Dear colleague,

For your Pt(PF₃)₄ films on carbon, independent loss of equivalent ligands fixes the whole distribution of partly stripped molecules with a single cross section. I derive that distribution twice, by different methods, and then compare what each route assumes.

## Conventions and result

Let a molecule start with $n$ ligands; for Pt(PF₃)₄, $n=4$. The fluence $f$ is the number of incident electrons per unit area. The cross section $c$ belongs to **one ligand**, not to the molecule, and is counted per incident electron. It therefore includes losses caused by secondary electrons that the incident electron releases in the film or in the carbon. A lost ligand leaves the film whole and does not return. All molecules considered together receive the same fluence and have the same $c$.

Write

$$p=e^{-cf}.$$

The probability that a molecule retains exactly $k$ ligands is

$$P_k(f)=\binom{n}{k}p^k(1-p)^{n-k},\qquad k=0,1,\dots,n.$$

The mean number retained is $n e^{-cf}$ and the intact fraction is $P_n=e^{-ncf}$. By linearity of expectation, $P_k$ is also the expected fraction of the film's molecules that retain $k$ ligands.

## First derivation: a rate equation in fluence

Follow the number of ligands on one molecule while the fluence grows from $f$ to $f+df$. With $k$ ligands present, the probability of losing one is $kc\,df$ to first order, and the probability of losing two or more is of higher order in $df$. A molecule with $k$ ligands after the step either had $k$ before and lost none, or had $k+1$ and lost one:

$$P_k(f+df)=(1-kc\,df)P_k(f)+(k+1)c\,df\,P_{k+1}(f)+o(df).$$

Dividing by $df$ and letting it go to zero gives

$$\frac{dP_k}{df}=c\left[(k+1)P_{k+1}-kP_k\right],\qquad P_{n+1}=0,$$

with $P_n(0)=1$ and all other $P_k(0)=0$.

Collect the probabilities in the polynomial

$$G(z,f)=\sum_{k=0}^{n}P_k(f)z^k.$$

Multiply the rate equation by $z^k$ and sum over $k$. The gain term sums to $c\,\partial G/\partial z$ and the loss term to $-cz\,\partial G/\partial z$, so

$$\frac{\partial G}{\partial f}=c(1-z)\frac{\partial G}{\partial z},\qquad G(z,0)=z^n.$$

Now let $z$ vary with $f$ along a curve obeying $dz/df=-c(1-z)$. On that curve

$$\frac{dG}{df}=\frac{\partial G}{\partial f}+\frac{dz}{df}\frac{\partial G}{\partial z}=0,$$

so $G$ keeps its starting value $z_0^n$, where $z_0$ is the value of $z$ at zero fluence. The quantity $1-z$ obeys $d(1-z)/df=c(1-z)$, hence $1-z=(1-z_0)e^{cf}$ and

$$z_0=1-(1-z)e^{-cf}.$$

Therefore

$$G(z,f)=\left[1-(1-z)e^{-cf}\right]^n=(1-p+pz)^n.$$

The binomial theorem gives the coefficient of $z^k$ as $\binom{n}{k}p^k(1-p)^{n-k}$, which is the stated law. The coefficient of $z^n$ is the intact fraction $p^n=e^{-ncf}$. The mean is

$$\langle k\rangle=\left.\frac{\partial G}{\partial z}\right|_{z=1}=np=ne^{-cf}.$$

The second derivative at $z=1$ is $n(n-1)p^2$, so the variance is

$$n(n-1)p^2+np-n^2p^2=np(1-p).$$

## Second derivation: counting electrons that miss

This route uses no differential equation. Let exactly $N$ electrons land on an area $A$, so that $f=N/A$, and watch one molecule in that area. Give each of its ligands a loss channel. One electron triggers a given channel with probability $c/A$, and it triggers at most one of the molecule's channels. Different electrons act independently. Triggering the channel of a ligand that has already left changes nothing.

Choose any set of $j$ ligands. All of them survive if no electron triggers any of their $j$ channels. Since the channels exclude one another for a single electron, their probabilities add, and one electron spares the set with probability $1-jc/A$. For $N$ electrons the set survives with probability

$$q_j=\left(1-\frac{jc}{A}\right)^N=\left(1-\frac{jcf}{N}\right)^N.$$

Let $N$ and $A$ grow at fixed $f$. Because $\ln(1-y)/y\to-1$ as $y\to0$, the logarithm $N\ln(1-jcf/N)$ tends to $-jcf$, and

$$q_j\to e^{-jcf}=p^j.$$

Taking $j=n$ gives the intact fraction. Taking $j=1$ and adding the survival probabilities of the $n$ ligands gives the mean.

For the full distribution, let $X_i=1$ if ligand $i$ survives and $X_i=0$ if it is lost. The probability that a particular set $K$ of $k$ ligands survives while all others are lost is the expectation of

$$\prod_{i\in K}X_i\prod_{i\notin K}(1-X_i).$$

Expand the second product. A term that picks $m$ of the $n-k$ other ligands has the sign $(-1)^m$ and the expectation $q_{k+m}$, and there are $\binom{n-k}{m}$ such terms. The number of possible sets $K$ is $\binom{n}{k}$, so

$$P_k=\binom{n}{k}\sum_{m=0}^{n-k}(-1)^m\binom{n-k}{m}q_{k+m}.$$

This holds for finite $N$ as well. In the limit $q_{k+m}=p^{k+m}$, and the binomial theorem sums the series:

$$P_k=\binom{n}{k}p^k\sum_{m=0}^{n-k}\binom{n-k}{m}(-p)^m=\binom{n}{k}p^k(1-p)^{n-k}.$$

The limit also supplies the independence of the ligands. With $a=c/A>0$, $2a\le1$ and finite $N\geq1$, two ligands have the covariance

$$q_2-q_1^2=(1-2a)^N-(1-a)^{2N}<0,$$

because $(1-a)^2=1-2a+a^2>1-2a$. An electron spent on one ligand is unavailable to the other. At fixed fluence the covariance tends to $p^2-p^2=0$.

## What each route assumes

**The rate equation** assumes that the total loss probability in a small step is $kc\,df$, whatever happened before, and that losses occur one at a time. It follows the count without naming the ligands. The count law therefore needs the total rate $kc$, but not an equal division of that rate among the remaining ligands.

**The counting route** assumes independent electrons, mutually exclusive channels for each electron, and trigger probabilities that earlier losses leave unchanged. It gives the survival probability of every named set of ligands, which is more than the count. Equal cross sections enter when $q_j$ is taken to depend on $j$ alone. With unequal values $c_i$, the same argument gives $\exp(-f\sum_i c_i)$ for the intact fraction and $\sum_i e^{-c_if}$ for the mean.

The routes also treat the beam differently. The first assigns a loss probability to each increment of fluence. The second fixes the number of electrons and reaches the same law as the area grows at constant fluence.

Two altered mechanisms show why these premises matter:

- **All ligands leave together.** Let one event of cross section $c$ strip the whole molecule. The mean is still $ne^{-cf}$, but the intact fraction is $e^{-cf}$ instead of $e^{-ncf}$.
- **Loss stops after the first ligand.** Let the first loss have cross section $nc$ and later losses have none. The intact fraction is still $e^{-ncf}$, but the mean is $n-1+e^{-ncf}$.

Agreement of the mean alone, or of the intact fraction alone, thus does not establish the binomial law.

## Numbers for a model film

Take an assumed cross section $c$ = 2 × 10⁻¹⁶ cm² per ligand and two fluences, 2 × 10¹⁵ cm⁻² and 5 × 10¹⁵ cm⁻². The results below belong to this model film with $n=4$; they are not measured properties of Pt(PF₃)₄.

| Quantity | First fluence | Second fluence |
|---|---:|---:|
| Survival probability $p$ | 0.670 | 0.368 |
| Mean number retained | 2.68 | 1.47 |
| Fraction with 4 ligands | 0.202 | 0.0183 |
| Fraction with 3 ligands | 0.397 | 0.126 |
| Fraction with 2 ligands | 0.293 | 0.324 |
| Fraction with 1 ligand | 0.0961 | 0.372 |
| Fraction with no ligand | 0.0118 | 0.160 |

At the second fluence, the mechanism that strips all ligands together would leave an intact fraction of 0.368. The mechanism that stops after one loss would leave a mean of 3.02 ligands.

The fraction with three ligands rises and then falls. Setting the derivative of $p^3(1-p)$ with respect to $p$ to zero gives $p=3/4$, hence

$$f_3=\frac{\ln(4/3)}{c}.$$

For the model this is 1.44 × 10¹⁵ cm⁻², where the fraction reaches 0.422.

The fractions with three, two and one ligands peak one after another as the fluence grows, while the intact fraction only falls and the fully stripped fraction only rises. The curves show $P_k(f)$ for $n=4$ and the assumed $c$ = 2 × 10⁻¹⁶ cm² per ligand, and the vertical line marks $f_3$.

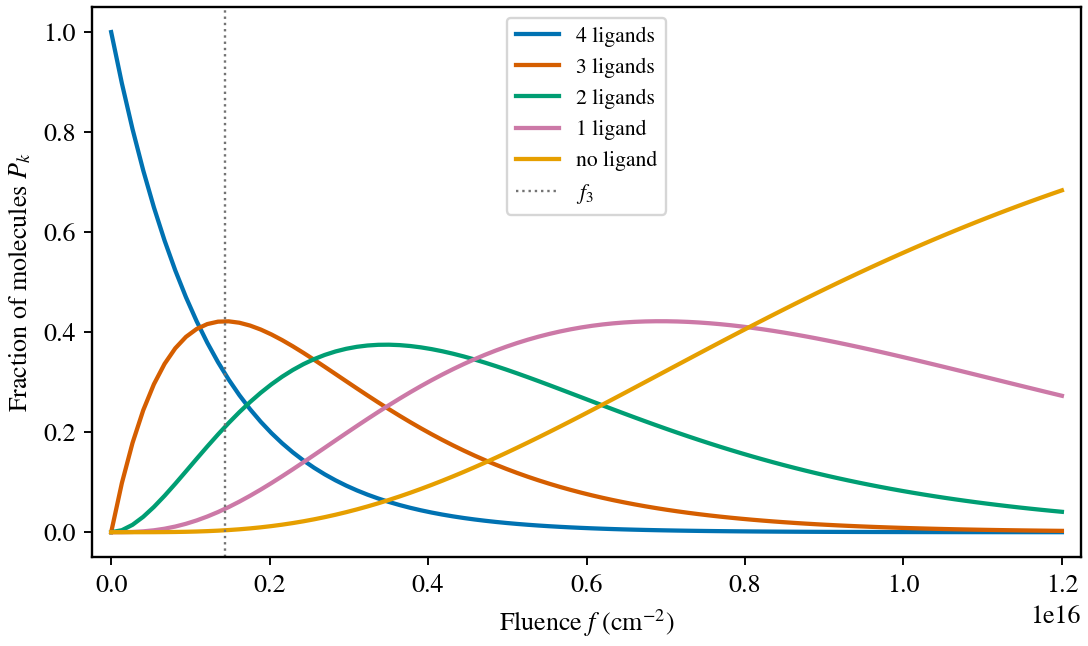

## A test that does not need the cross section

Let $M$ be the mean number of ligands retained and $I$ the intact fraction. Eliminating $cf$ gives

$$I=\left(\frac{M}{n}\right)^n.$$

If you obtain $M$ from a signal proportional to the retained ligands and $I$ from a signal proportional to the intact molecules, this relation tests the law without a fitted $c$. On a logarithmic scale against fluence, the slopes are $-c$ for $M$ and $-nc$ for $I$. Reading the second slope as the cross section of one ligand would overstate it by the factor $n$, which is 4 here.

The relation requires uniform fluence. If $f$ varies with depth or across the beam spot, the signals average $p$ and $p^n$ separately. Since $p^n$ is a convex function of $p$ for $0\le p\le1$, Jensen's inequality gives

$$\langle p^n\rangle\ge\langle p\rangle^n.$$

For a model film with half its molecules at each fluence in the table, the averaged intact fraction is 0.110, while the averaged mean would predict 0.0726. An intact fraction above $(M/n)^n$ can therefore come from uneven exposure even when every molecule obeys the binomial law at its own fluence.